# Entropy and torsional barrier of a nearly free methyl rotor

## Problem

A model molecule of the toluene type consists of a rigid methyl top with threefold symmetry and a rigid planar frame with twofold symmetry about the same axis. The assumed moments of inertia about this axis are $I_\mathrm{top}$ = 3.2 amu Å² and $I_\mathrm{fr}$ = 90 amu Å². All results are those of this model and are not measured properties of toluene.

The torsional angle $\varphi$ is the angle of the top relative to the frame. The potential is unchanged by turns of $2\pi/3$ and of $\pi$, and hence by their difference $\pi/3$. The model keeps the lowest harmonic with this period:

$$U(\varphi)=\frac V2\,(1-\cos n\varphi),\qquad n=6,\qquad V\ge 0 .$$

Use the following premises and conventions.

- The gas is ideal, and the torsion is taken to be separable from the overall rotation and the vibrations. Its Hamiltonian is $H=p^2/2I+U(\varphi)$, where $I$ is the reduced moment of inertia.
- Energies are counted from the minimum of $U$.
- The six minima differ by permutations of identical nuclei. The symmetry number $n=6$ is assigned wholly to the torsion, and nuclear-spin entropy is left out.
- In the quantum treatment all eigenfunctions of period $2\pi$ are counted, each with weight $1/n$.

At $T$ = 300 K the molar torsional entropy is given by the made-up reading $S_\mathrm{obs}$ = (9.10 ± 0.03) J mol⁻¹ K⁻¹.

**(a)** Derive the classical partition function and its limits for a vanishing and for a high barrier.

**(b)** Derive the entropy deficit relative to the free rotor, and show that it fixes $V$ uniquely.

**(c)** Find the classical value of $V$ and the interval that the reading allows.

**(d)** Apply the Pitzer–Gwinn factor. What entropy does it give at the barrier from (c), and what barrier does it give for the reading?

**(e)** Derive the quantum entropy deficit to second order in $V$, and find the barrier from it.

**(f)** Compare the three treatments with a numerical diagonalisation of $H$. Include a stiff rotor with the same $I$ and an assumed barrier $V/hc$ = 1500 cm⁻¹.

## Solution

With $\beta=1/kT$, define the rotational constant $B$, an energy, and three pure numbers:

$$B=\frac{\hbar^2}{2I},\qquad x=\frac{\beta V}{2},\qquad b=\beta B,\qquad a=n^2b .$$

Each of $x$, $b$ and $a$ is proportional to $\beta$. The molar entropy of a separable motion with partition function $q$ is

$$\frac SR=\ln q-\beta\,\frac{\partial\ln q}{\partial\beta}. \tag{1}$$

### (a) Classical partition function

Let $\theta_\mathrm{top}$ and $\theta_\mathrm{fr}$ be the angles of the two parts about their common axis, so that $\varphi=\theta_\mathrm{top}-\theta_\mathrm{fr}$. With their total angular momentum $L=I_\mathrm{top}\dot\theta_\mathrm{top}+I_\mathrm{fr}\dot\theta_\mathrm{fr}$, the kinetic energy splits as

$$\tfrac12I_\mathrm{top}\dot\theta_\mathrm{top}^2+\tfrac12I_\mathrm{fr}\dot\theta_\mathrm{fr}^2=\frac{L^2}{2(I_\mathrm{top}+I_\mathrm{fr})}+\tfrac12I\dot\varphi^2,\qquad I=\frac{I_\mathrm{top}I_\mathrm{fr}}{I_\mathrm{top}+I_\mathrm{fr}} .$$

The first term belongs to the overall rotation. The second is the torsional kinetic energy $p^2/2I$, with $p=I\dot\varphi$.

The classical partition function is the phase-space integral divided by $h$ and by the symmetry number:

$$q_\mathrm{cl}=\frac1{nh}\int_{-\infty}^{\infty}e^{-\beta p^2/2I}\,dp\int_0^{2\pi}e^{-x(1-\cos n\varphi)}\,d\varphi .$$

The momentum integral equals $\sqrt{2\pi IkT}$. In the angular integral put $\psi=n\varphi$. The new range covers $n$ periods, which cancels the factor $1/n$ from $d\varphi=d\psi/n$. The modified Bessel functions of integer order are

$$I_\nu(x)=\frac1{2\pi}\int_0^{2\pi}e^{x\cos\psi}\cos\nu\psi\,d\psi ,$$

so the angular integral equals $2\pi e^{-x}I_0(x)$. Therefore

$$\boxed{q_\mathrm{cl}=q_\mathrm f\,e^{-V/2kT}\,I_0\!\left(\frac V{2kT}\right)},\qquad q_\mathrm f=\frac{\sqrt{8\pi^3IkT}}{nh}=\frac1n\sqrt{\frac\pi b}. \tag{2}$$

**Vanishing barrier.** Since $I_0(0)=1$, $q_\mathrm{cl}$ tends to $q_\mathrm f$, the partition function of the free rotor.

**High barrier.** Near a minimum $U\approx Vn^2\varphi^2/4$. Equating this to $I\omega^2\varphi^2/2$ gives the harmonic frequency and its reduced form $u$:

$$\omega=n\sqrt{\frac V{2I}},\qquad u=\frac{\hbar\omega}{kT}=\sqrt{2ax}. \tag{3}$$

For $x\to\infty$, $e^{-x}I_0(x)\sim(2\pi x)^{-1/2}$, and

$$q_\mathrm{cl}\sim\frac1n\sqrt{\frac\pi b}\,\frac1{\sqrt{2\pi x}}=\frac1{\sqrt{2ax}}=\frac{kT}{\hbar\omega}.$$

This is the classical partition function of one harmonic oscillator: the symmetry number has cancelled the number of wells.

### (b) Entropy deficit

Because $q_\mathrm f\propto\beta^{-1/2}$, equation (1) gives for the free rotor

$$\frac{S_\mathrm f}{R}=\ln q_\mathrm f+\frac12 . \tag{4}$$

On a function of $x$ the operator $\beta\,\partial/\partial\beta$ acts as $x\,d/dx$. The term $-x$ in $\ln q_\mathrm{cl}$ therefore drops out of (1). With $I_0'=I_1$, the remaining term gives

$$\boxed{D(x)\equiv\frac{S_\mathrm f-S_\mathrm{cl}}R=x\,\frac{I_1(x)}{I_0(x)}-\ln I_0(x)} \tag{5}$$

The classical deficit depends on $V$ and $T$ through $x$, and it contains neither $I$ nor $n$.

The ratio $r=I_1/I_0$ is the thermal average $\langle\cos n\varphi\rangle$. Differentiating this average with respect to $x$ gives the variance of $\cos n\varphi$, so

$$\frac{dD}{dx}=x\,\frac{dr}{dx}=x\left(\langle\cos^2n\varphi\rangle-\langle\cos n\varphi\rangle^2\right)>0\qquad(x>0).$$

For small $x$, the series $\ln I_0=x^2/4-x^4/64+\dots$ gives

$$D=\frac{x^2}4-\frac{3x^4}{64}+\dots \tag{6}$$

For large $x$, $r=1-1/(2x)+\dots$, so that $D\approx\tfrac12\ln(2\pi x)-\tfrac12$. Thus $D$ rises strictly from zero and grows without bound. Each positive deficit corresponds to one value of $x$, and at known temperature to one barrier $V=2kTx$.

### (c) Classical barrier

The data give the following values.

| Quantity | Value |
|---|---|
| $I$ | 3.090 amu Å² = 5.131 × 10⁻⁴⁷ kg m² |
| $kT$ | 4.142 × 10⁻²¹ J |
| $kT/hc$ | 208.5 cm⁻¹ |
| $B/hc$ | 5.455 cm⁻¹ |
| $b$ | 0.02616 |
| $a$ | 0.9419 |

The numerator of $q_\mathrm f$ has the unit (kg m² J)$^{1/2}$ = J s, which is the unit of $h$:

$q_\mathrm f$ = (7.261 × 10⁻³³ J s)/(3.976 × 10⁻³³ J s) = 1.826.

Equation (4) gives $S_\mathrm f$ = 9.165 J mol⁻¹ K⁻¹. The deficit of the reading is

$S_\mathrm f-S_\mathrm{obs}$ = 0.0651 J mol⁻¹ K⁻¹,

and division by $R$ gives $D_\mathrm{obs}$ = 0.00783.

The first term of (6) provides the starting value $x\approx2\sqrt{D_\mathrm{obs}}$ = 0.1769. Solving (5) numerically gives $x$ = 0.1775, so that

**$V_\mathrm{cl}/hc$ = 74.0 cm⁻¹, or $N_\mathrm AV_\mathrm{cl}$ = 0.885 kJ mol⁻¹.**

The ratio $V_\mathrm{cl}/kT$ is 0.355, so the barrier lies below the thermal energy. Solving (5) at the two ends of the reading gives barriers from 54.3 cm⁻¹ to 89.6 cm⁻¹. The higher entropy belongs to the lower barrier.

### (d) Pitzer–Gwinn factor

The Pitzer–Gwinn approximation multiplies $q_\mathrm{cl}$ by the ratio of the quantum to the classical partition function of an oscillator with the frequency (3). With energies counted from the potential minimum, these are

$$q_\mathrm{HO}^\mathrm{qu}=\sum_{v=0}^\infty e^{-u(v+1/2)}=\frac1{2\sinh(u/2)},\qquad q_\mathrm{HO}^\mathrm{cl}=\frac1u .$$

Hence

$$q_\mathrm{PG}=q_\mathrm{cl}\,\frac{u}{2\sinh(u/2)}. \tag{7}$$

For $V\to0$ the factor tends to 1, and the free rotor is recovered. For $x\to\infty$, part (a) gives $u\,q_\mathrm{cl}\to1$, so that $q_\mathrm{PG}/q_\mathrm{HO}^\mathrm{qu}\to1$. Equation (7) interpolates between these limits.

Since $u\propto\beta$, inserting (7) in (1) gives

$$\frac{S_\mathrm{PG}-S_\mathrm{cl}}R=\Delta(u)=\frac u2\coth\frac u2-1+\ln\frac u{2\sinh(u/2)}=\frac{u^2}{24}-\frac{u^4}{960}+\dots \tag{8}$$

At $V=V_\mathrm{cl}$, equation (3) gives $\omega$ = 2.27 × 10¹³ s⁻¹, or $\hbar\omega/hc$ = 121 cm⁻¹. The quantum of the reference oscillator is thus larger than the barrier itself. The reduced frequency is $u$ = 0.578, the factor in (7) is 0.9862, and

$R\Delta$ = 0.115 J mol⁻¹ K⁻¹, $\quad S_\mathrm{PG}$ = 9.215 J mol⁻¹ K⁻¹.

This entropy exceeds that of the free rotor. The cause is the order in $V$ of the two terms. By (3), $u^2/24=ax/12$ is linear in $V$, whereas the deficit (6) is quadratic:

$$\frac{S_\mathrm f-S_\mathrm{PG}}R=D-\Delta=-\frac{ax}{12}+O(x^2). \tag{9}$$

To reproduce the reading with (7), solve $D(x)-\Delta(\sqrt{2ax})=D_\mathrm{obs}$. The root is $x$ = 0.398, which gives

**$V_\mathrm{PG}/hc$ = 166 cm⁻¹.**

### (e) Quantum deficit for a low barrier

Write $H=H_0+V/2+W$, with $H_0=p^2/2I$ and $W=-(V/2)\cos n\varphi$. In the basis $e^{im\varphi}/\sqrt{2\pi}$, with integer $m$, the nonzero matrix elements of $H$ are

$$\langle m|H|m\rangle=Bm^2+\frac V2,\qquad\langle m\pm n|H|m\rangle=-\frac V4 . \tag{10}$$

The quantum partition function is $q_\mathrm Q=n^{-1}\,\mathrm{Tr}\,e^{-\beta H}$. Expand the trace in powers of $W$. Each factor $W$ changes $m$ by $\pm n$, and an odd number of such steps cannot return to the starting value. All odd orders therefore vanish, and the Dyson expansion reads

$$n\,q_\mathrm Q\,e^{x}=\mathrm{Tr}\,e^{-\beta H_0}+\frac{\beta^2}2\int_0^1\mathrm{Tr}\left[e^{-(1-s)\beta H_0}\,W\,e^{-s\beta H_0}\,W\right]ds+O(x^4).$$

The steps $+n$ and $-n$ contribute equally, and $(\beta V/4)^2=x^2/4$. Completing the square,

$$(1-s)m^2+s(m+n)^2=(m+sn)^2+n^2s(1-s),$$

turns the expansion into

$$n\,q_\mathrm Q\,e^{x}=\sum_me^{-bm^2}+\frac{x^2}4\int_0^1e^{-as(1-s)}\sum_me^{-b(m+sn)^2}\,ds+O(x^4).$$

For any shift $\delta$, the Poisson summation formula gives

$$\sum_me^{-b(m+\delta)^2}=\sqrt{\frac\pi b}\left[1+2\sum_{l=1}^\infty e^{-\pi^2l^2/b}\cos2\pi l\delta\right].$$

Here $\pi^2/b$ = 377, so the exponentials in the bracket are negligible and both sums over $m$ equal $\sqrt{\pi/b}=nq_\mathrm f$. In particular, the quantum free rotor has the entropy (4). For the hindered rotor,

$$\ln q_\mathrm Q=\ln q_\mathrm f-x+\frac{x^2}4\,g(a)+O(x^4),\qquad g(a)=\int_0^1e^{-as(1-s)}\,ds .$$

Apply (1), using $\beta\,\partial(x^2g)/\partial\beta=x^2(2g+ag')$:

$$\boxed{\frac{S_\mathrm f-S_\mathrm Q}R=\frac{x^2}4\,G(a)+O(x^4)},\qquad G=g+ag' . \tag{11}$$

Expanding the exponential in $g$ and using $\int_0^1s^j(1-s)^j\,ds=(j!)^2/(2j+1)!$ gives

$$G(a)=\sum_{j=0}^\infty\frac{(j+1)!}{(2j+1)!}\,(-a)^j=1-\frac a3+\frac{a^2}{20}-\frac{a^3}{210}+\dots$$

The premises of (11) are $x\ll1$ and $e^{-\pi^2/b}\ll1$. For $a\to0$ it reduces to the first term of the classical series (6). It has no term linear in $V$, so the linear term in (9) is an error of the Pitzer–Gwinn interpolation.

The quantum correction is governed by $a=n^2b$, which for a sixfold potential is 36 times $b$. With the value of $a$ from (c), $G$ = 0.7267. Then $x=2\sqrt{D_\mathrm{obs}/G}$ = 0.2076, and

**$V_\mathrm Q/hc$ = 86.6 cm⁻¹, or $N_\mathrm AV_\mathrm Q$ = 1.04 kJ mol⁻¹.**

The two ends of the reading give 63.5 cm⁻¹ and 105 cm⁻¹.

### (f) Comparison with the quantum levels

Diagonalise the matrix (10) for $|m|\le40$. With its eigenvalues $E_j$ and $Z=\sum_je^{-\beta E_j}$, equation (1) becomes

$$\frac{S_\mathrm{diag}}R=\ln\frac Zn+\frac1Z\sum_j\beta E_j\,e^{-\beta E_j}.$$

The table compares this entropy with $S_\mathrm{cl}$ from (5) and $S_\mathrm{PG}$ from (8). All entropies are in J mol⁻¹ K⁻¹.

| Barrier | $V/hc$ in cm⁻¹ | $S_\mathrm{cl}$ | $S_\mathrm{PG}$ | $S_\mathrm{diag}$ |
|---|---|---|---|---|
| $V_\mathrm{cl}$ | 74.0 | 9.100 | 9.215 | 9.118 |
| $V_\mathrm Q$ | 86.6 | 9.076 | 9.210 | 9.100 |
| $V_\mathrm{PG}$ | 166 | 8.845 | 9.100 | 8.932 |
| stiff rotor | 1500 | 1.160 | 3.171 | 3.152 |

For the stiff rotor, $x$ = 3.60 and $u$ = 2.60. The Pitzer–Gwinn factor removes more than nine tenths of the error of the classical entropy. At the low barrier $V_\mathrm{cl}$ it overcorrects, and $S_\mathrm{PG}$ lies farther from $S_\mathrm{diag}$ than $S_\mathrm{cl}$ does. At $V_\mathrm{PG}$ the diagonalisation gives an entropy below the interval of the reading, so this barrier is rejected.

At $V_\mathrm Q$ the deficit from the diagonalisation differs from that of the reading by 0.72 %, which confirms the use of the second-order formula (11). The classical barrier is lower than $V_\mathrm Q$ by 15 % and lies inside the interval found in (e).

The comparison of the three treatments with the diagonalisation is drawn below as entropy against barrier, at $T$ = 300 K and $I$ = 3.090 amu Å². The second-order quantum curve follows the three diagonalisation points of this range, whereas the classical curve lies below them and the Pitzer–Gwinn curve first rises above $S_\mathrm f$, as (9) requires. The classical, quantum and Pitzer–Gwinn curves therefore meet the reading at different barriers: 74.0, 86.6 and 166 cm⁻¹, respectively.

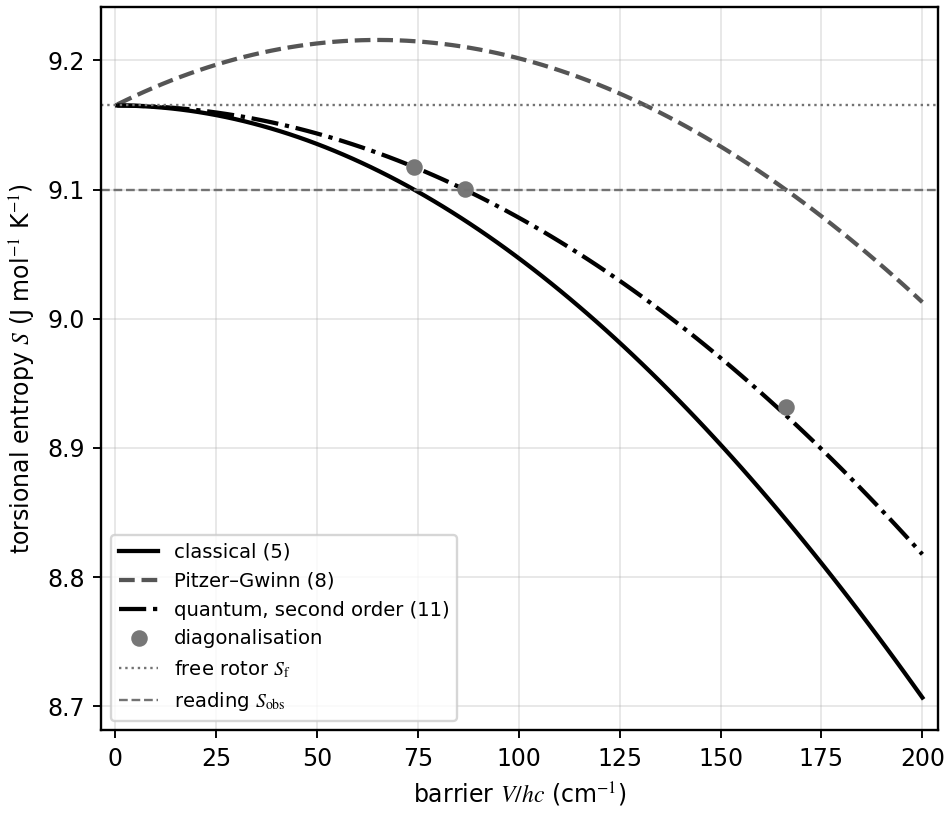

The barrier of the model is therefore **$V/hc$ = 87 cm⁻¹**, and the reading allows values from 64 cm⁻¹ to 105 cm⁻¹.